# Which parity sector of an N₂ rotor do these overlaps belong to?

## Question

I model N₂ as a rigid linear rotor: two point masses of 14 amu, with the axis along the unit vector $(s_1,s_2,s_3)$. The Hamiltonian is $hcB\,J^2$, where $J^2=J_1^2+J_2^2+J_3^2$ is minus the Laplacian on the unit sphere and $B$ is unknown. The reflections $s_i\to-s_i$ split each level into parity sectors.

I have data on one sector of one level, and it holds three states. In one basis I number them $n=0,1,2$ in order of increasing $J_3^2$, in another $m=0,1,2$ in order of increasing $J_1^2$. The probabilities $P_{nm}=|\langle n|m\rangle|^2$ and the level energy $\mathcal E$, counted from $J^2=0$, are made for the exercise and rounded like data:

| Quantity | Value | Standard deviation |
|---|---|---|
| $P_{00}$ | 0.235 | 0.001 |
| $P_{02}$ | 0.327 | 0.001 |
| $P_{20}$ | 0.493 | 0.001 |
| $P_{22}$ | 0.040 | 0.001 |
| $\mathcal E/hc$ in cm⁻¹ | 60.3 | 0.1 |

The errors are independent. The angular momentum, its projections and the three parities were not recorded.

I would like to treat the sectors as the cases $a_i=\pm\frac12$ of

$$H=J^2+\sum_{i=1}^3\frac{a_i^2-\frac14}{s_i^2}.$$

How do the overlaps depend on the $a_i$? Can I solve for the $a_i$ as continuous unknowns, then find $B$, and attach errors to all of them?

## Answer

The four probabilities determine the $a_i$ in closed form. Your two bases diagonalise two generators of the Racah algebra, so their overlaps are Racah polynomials, and the corners of the overlap table are simple products that can be inverted.

### Conventions

Take $a_i>-1$ and work on the octant $s_i>0$ with the area measure, using the functions

$$\psi=s_1^{a_1+1/2}s_2^{a_2+1/2}s_3^{a_3+1/2}\times\text{polynomial in }s_1^2,s_2^2,s_3^2. \tag{1}$$

This boundary behaviour distinguishes $a_i$ from $-a_i$, which give the same potential. At $a_i=\pm\frac12$ the potential vanishes, and $\psi$ continues to the whole sphere as an even ($a_i=-\frac12$) or odd ($a_i=+\frac12$) function of $s_i$. The eight sign choices are the eight parity sectors. A product of two functions from one sector is even in each $s_i$, so normalised overlaps on the octant equal those on the sphere.

Abbreviate

$$g_i=a_i^2-\tfrac14,\quad b_i=a_i+1,\quad u=b_1+b_2,\quad v=b_2+b_3,\quad S=b_1+b_2+b_3,$$

and write $(x)_j=x(x+1)\cdots(x+j-1)$. For $\{i,j,k\}=\{1,2,3\}$ define

$$L_{ij}=J_k^2+(s_i^2+s_j^2)\left(\frac{g_i}{s_i^2}+\frac{g_j}{s_j^2}\right).$$

For the rotor, $L_{12}=J_3^2$ and $L_{23}=J_1^2$. Integration by parts leaves boundary terms that vanish like $s_i^{2a_i+2}$, so $H$ and the $L_{ij}$ are symmetric on the functions (1).

### Three copies of su(1,1) and the spectrum

Introduce Cartesian coordinates $q_i=rs_i$ and, for each of them,

$$K_+=\tfrac12q_i^2,\qquad K_-=\tfrac12\left(\partial_i^2-\frac{g_i}{q_i^2}\right),\qquad K_0=\tfrac12\left(q_i\partial_i+\tfrac12\right).$$

These obey $[K_0,K_\pm]=\pm K_\pm$ and $[K_-,K_+]=2K_0$. The function $q_i^{a_i+1/2}$ is annihilated by $K_-$ and has weight $K_0=(a_i+1)/2=b_i/2$.

Form the Casimir $C=K_0(K_0-1)-K_+K_-$ for one copy, for the sum of two, and for the sum of all three. In polar coordinates the radial derivatives cancel, leaving

$$C_i=\frac{a_i^2-1}{4},\qquad C_{ij}=\frac{L_{ij}-1}{4},\qquad C_{123}=\frac{H-\frac34}{4}.$$

Each intermediate Casimir $C_{ij}$ commutes with the total generators and hence with $C_{123}$. The $L_{ij}$ are therefore integrals of motion. Expanding the quadratic expressions gives

$$C_{12}+C_{23}+C_{13}=C_{123}+C_1+C_2+C_3. \tag{2}$$

The tensor product of the three representations is spanned by $\prod_i q_i^{a_i+1/2}$ times monomials in the $q_i^2$. Since the weights are positive, it decomposes into lowest-weight representations. There are $N+1$ more monomials of degree $N$ than of degree $N-1$, so degree $N$ contains $N+1$ lowest-weight vectors, of weight $k=N+S/2$.

All other vectors follow from these by powers of the total $K_+=r^2/2$, which is constant on the sphere. The lowest-weight vectors thus span the functions (1), which are dense by the Weierstrass theorem. From $C_{123}=k(k-1)$ the eigenvalues of $H$ are

$$E_N=(2N+a_1+a_2+a_3+2)^2-\tfrac14=\ell(\ell+1),\qquad \ell=2N+S-\tfrac32, \tag{3}$$

with degeneracy $N+1$. Your three states mean $N=2$.

### The Racah algebra

A lowest-weight representation is fixed by its weight, so we may replace each copy by polynomials in a variable $t_i$, with

$$K_-=\partial_i,\qquad K_0=t_i\partial_i+\tfrac12b_i,\qquad K_+=t_i^2\partial_i+b_it_i,$$

where now $\partial_i=\partial/\partial t_i$. The lowest-weight vectors of level $N$ become the translation-invariant homogeneous polynomials of degree $N$, with basis

$$e_j=(t_1-t_2)^j(t_2-t_3)^{N-j},\qquad j=0,\dots,N.$$

Set $X=C_{12}-u(u-2)/4$ and $Y=C_{23}-v(v-2)/4$. Then

$$X=-(t_1-t_2)^2\partial_1\partial_2+(t_1-t_2)(b_2\partial_1-b_1\partial_2),$$

and $Y$ is the same with all indices raised by one. Both are bidiagonal:

$$\begin{aligned}Xe_j&=\lambda_je_j-(N-j)(j+b_1)\,e_{j+1}, &\lambda_n&=n(n+u-1),\\ Ye_j&=\mu_{N-j}e_j-j(N-j+b_3)\,e_{j-1}, &\mu_m&=m(m+v-1).\end{aligned} \tag{4}$$

The eigenvalues stand on the diagonals and increase strictly with $n$ and $m$, matching your numbering. In terms of the original integrals they are

$$L_{12}=(2n+a_1+a_2+1)^2,\qquad L_{23}=(2m+a_2+a_3+1)^2. \tag{5}$$

Let $G=\frac12[C_{12},C_{23}]$. By (2), $G$ is unchanged under cyclic permutation of the indices. Eliminating $C_{13}$ with (2), applying (4) and comparing the coefficients of $e_{j-1},\dots,e_{j+2}$ gives

$$[C_{12},G]=C_{23}C_{12}-C_{12}C_{13}+(C_1-C_2)(C_{123}-C_3).$$

This relation and its two cyclic images close the commutators on quadratic expressions. They define the Racah algebra.

### The overlaps

By (4), the left eigenvector $p^{(n)}$ of $X$ and the right eigenvector $w^{(m)}$ of $Y$ obey two-term recurrences:

$$\frac{p_{j+1}}{p_j}=\frac{\lambda_j-\lambda_n}{(N-j)(j+b_1)},\qquad \frac{w_{j+1}}{w_j}=\frac{\mu_{N-j}-\mu_m}{(j+1)(N-j-1+b_3)}.$$

With $p_0=w_0=1$ the solutions are

$$p^{(n)}_j=(-1)^j\frac{(-n)_j(n+u-1)_j}{(-N)_j(b_1)_j},\qquad w^{(m)}_j=(-1)^j\frac{(m-N)_j(1-N-m-v)_j}{j!\,(1-N-b_3)_j}.$$

They are proportional to the bra $\langle n|$ and the ket $|m\rangle$. Up to one factor depending on $n$ and one depending on $m$, the overlap is therefore

$$F_{nm}=\sum_{j=0}^Np^{(n)}_jw^{(m)}_j={}_4F_3\!\left(\begin{matrix}-n,\ n+u-1,\ m-N,\ 1-N-m-v\\ -N,\ b_1,\ 1-N-b_3\end{matrix};1\right).$$

This is a Racah polynomial of degree $n$ in $\mu_m$, on the lattice $x=N-m$, with parameters $(\alpha,\beta,\gamma,\delta)=(a_1,\,a_2,\,-N-1,\,-N-a_2-a_3-1)$.

To normalise it, use that $P_{nm}$ is the trace of the product of the two spectral projectors, which can be evaluated in the non-orthogonal basis $e_j$. Let a tilde denote the exchange $b_1\leftrightarrow b_3$. Together with $j\to N-j$ it swaps $X$ and $Y$, so it supplies the remaining right and left eigenvectors. A left and a right eigenvector of the same eigenvalue share a single nonzero component, and so

$$P_{nm}=\frac{F_{nm}\,\tilde F_{mn}}{p^{(n)}_n\,\tilde w^{(n)}_{N-n}\;\tilde p^{(m)}_m\,w^{(m)}_{N-m}}.$$

For $N=2$ the sums have at most three terms, and the corners factorise:

$$\begin{aligned}P_{00}&=\frac{(b_1)_2(b_3)_2}{(u)_2(v)_2}, & P_{02}&=\frac{(b_2)_2(S+1)_2}{(u)_2(v+1)_2},\\ P_{20}&=\frac{(b_2)_2(S+1)_2}{(u+1)_2(v)_2}, & P_{22}&=\frac{(b_1)_2(b_3)_2}{(u+1)_2(v+1)_2}.\end{aligned} \tag{6}$$

The other five entries follow because each row and column sums to one.

### Inverting the data

Put $U=u/(u+2)$ and $V=v/(v+2)$. The numerators of (6) cancel in the ratios $P_{22}/P_{00}=UV$ and $P_{20}/P_{02}=U/V$. Hence

$$U=\sqrt{\frac{P_{22}P_{20}}{P_{00}P_{02}}},\quad V=\sqrt{\frac{P_{22}P_{02}}{P_{00}P_{20}}},\quad u=\frac{2U}{1-U},\quad v=\frac{2V}{1-V}. \tag{7}$$

Your data give $u$ = 2.053 and $v$ = 1.012.

For the third unknown use $S=u+v-b_2$ and define $y=b_2(S+1)$. Then $(b_2+1)(S+2)=y+u+v+2$, and the formula for $P_{02}$ becomes

$$y\,(y+u+v+2)=P_{02}\,(u)_2(v+1)_2.$$

The right side is positive, so this quadratic has one positive root, $y$ = 1.808. The definition of $y$ is in turn a quadratic for $b_2$. Because $u+v+1-2b_2=b_1+b_3+1$ is positive, the smaller root is required:

$$b_2=\tfrac12\left[u+v+1-\sqrt{(u+v+1)^2-4y}\right].$$

Finally $a_1=u-b_2-1$, $a_2=b_2-1$ and $a_3=v-b_2-1$. Every branch was forced, so the corners determine the parameters uniquely in the range $a_i>-1$. The result is

$a_1$ = 0.545, $a_2$ = -0.492, $a_3$ = -0.496.

### How the errors carry through

Work to first order in the relative errors $\epsilon_{nm}=\delta P_{nm}/P_{nm}$. Since $\delta\ln U=2\,\delta u/[u(u+2)]$, and likewise for $V$, equation (7) gives

$$\delta u=\frac{u(u+2)}{4}\,(\epsilon_{22}-\epsilon_{00}+\epsilon_{20}-\epsilon_{02}),$$

$$\delta v=\frac{v(v+2)}{4}\,(\epsilon_{22}-\epsilon_{00}-\epsilon_{20}+\epsilon_{02}).$$

Let $f(x)=1/x+1/(x+1)$, the derivative of $\ln(x)_2$. The logarithmic differential of $P_{02}$ in (6) is

$$\epsilon_{02}=f(b_2)\,\delta b_2+f(S+1)\,(\delta u+\delta v-\delta b_2)-f(u)\,\delta u-f(v+1)\,\delta v,$$

so that

$$\delta a_2=\delta b_2=\frac{\epsilon_{02}+[f(u)-f(S+1)]\,\delta u+[f(v+1)-f(S+1)]\,\delta v}{f(b_2)-f(S+1)}.$$

The denominator is positive, because $f$ decreases and $b_2<S+1$. The other two errors are $\delta a_1=\delta u-\delta a_2$ and $\delta a_3=\delta v-\delta a_2$.

For independent data with a common standard deviation $\sigma$, any derived quantity $z$ has

$$\sigma_z^2=\sigma^2\sum_{\text{corners}}\left(\frac{\partial z}{\partial P_{nm}}\right)^2.$$

At the inferred parameters the derivatives and errors are:

| $z$ | $\partial z/\partial P_{00}$ | $\partial z/\partial P_{02}$ | $\partial z/\partial P_{20}$ | $\partial z/\partial P_{22}$ | $\sigma_z$ |
|---|---|---|---|---|---|
| $a_1$ | -7.05 | -7.22 | 3.84 | 41.41 | 0.043 |
| $a_2$ | -1.80 | 0.86 | 0.38 | 10.60 | 0.011 |
| $a_3$ | -1.44 | 1.47 | -1.93 | 8.45 | 0.009 |

The smallest probability, $P_{22}$, has the largest relative error and supplies more than four fifths of each variance. It also moves all three parameters in the same direction, so their errors are correlated.

For $\ell=S+\frac52$ you must therefore add the three rows before squaring. This gives $\ell$ = 5.057 ± 0.062. Adding the three $\sigma_z$ in quadrature would give the smaller value 0.045, which omits the covariances.

### The sector and the rotational constant

Now impose the rotor condition $a_i=\pm\frac12$. Each estimate lies within two standard deviations of one allowed value and more than twenty from the other, which selects

$$(a_1,a_2,a_3)=\left(+\tfrac12,-\tfrac12,-\tfrac12\right).$$

The states are odd in $s_1$ and even in $s_2$ and $s_3$. By (3) they belong to $\ell=5$. By (5) the unrecorded projections are $|J_3|=1,3,5$ and $|J_1|=0,2,4$.

For this sector (6) predicts $P_{00}$ = 0.2344, $P_{02}$ = 0.3281, $P_{20}$ = 0.4922 and $P_{22}$ = 0.0391. The squared differences from your data, divided by $\sigma^2$, sum to $\chi^2$ = 3.2 for four values, with no continuous parameter left to adjust.

The curves for $P_{02}$ and $P_{20}$ cross at $a_1=-\frac12$ when the corners (6) are plotted against $a_1$, here on a logarithmic scale with $a_2=a_3=-\frac12$ held fixed. The sector even in all three coordinates would therefore make these two probabilities equal, which your data rule out. Drawn at $a_1=+\frac12$, the sector odd in $s_1$, your four values lie on their curves.

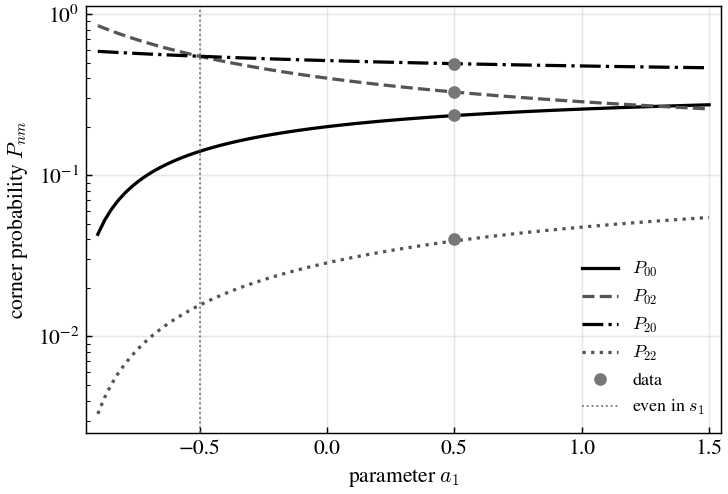

The energy gives $B=\mathcal E/[hc\,\ell(\ell+1)]$, with

$$\left(\frac{\sigma_B}{B}\right)^2=\left(\frac{\sigma_{\mathcal E}}{\mathcal E}\right)^2+\left(\frac{2\ell+1}{\ell(\ell+1)}\,\sigma_\ell\right)^2.$$

With the continuous estimate of $\ell$, this is $B$ = 1.968 ± 0.044 cm⁻¹. Fixing $\ell=5$ removes the second term and gives

$B$ = 2.010 ± 0.003 cm⁻¹,

an error smaller by a factor of 13.

Two masses $m_{\rm at}$ a distance $d$ apart have the moment of inertia $m_{\rm at}d^2/2$, so $hcB=\hbar^2/(m_{\rm at}d^2)$ and $\sigma_d/d=\sigma_B/(2B)$. The bond length of the model rotor is $d$ = 1.0946 ± 0.0009 Å.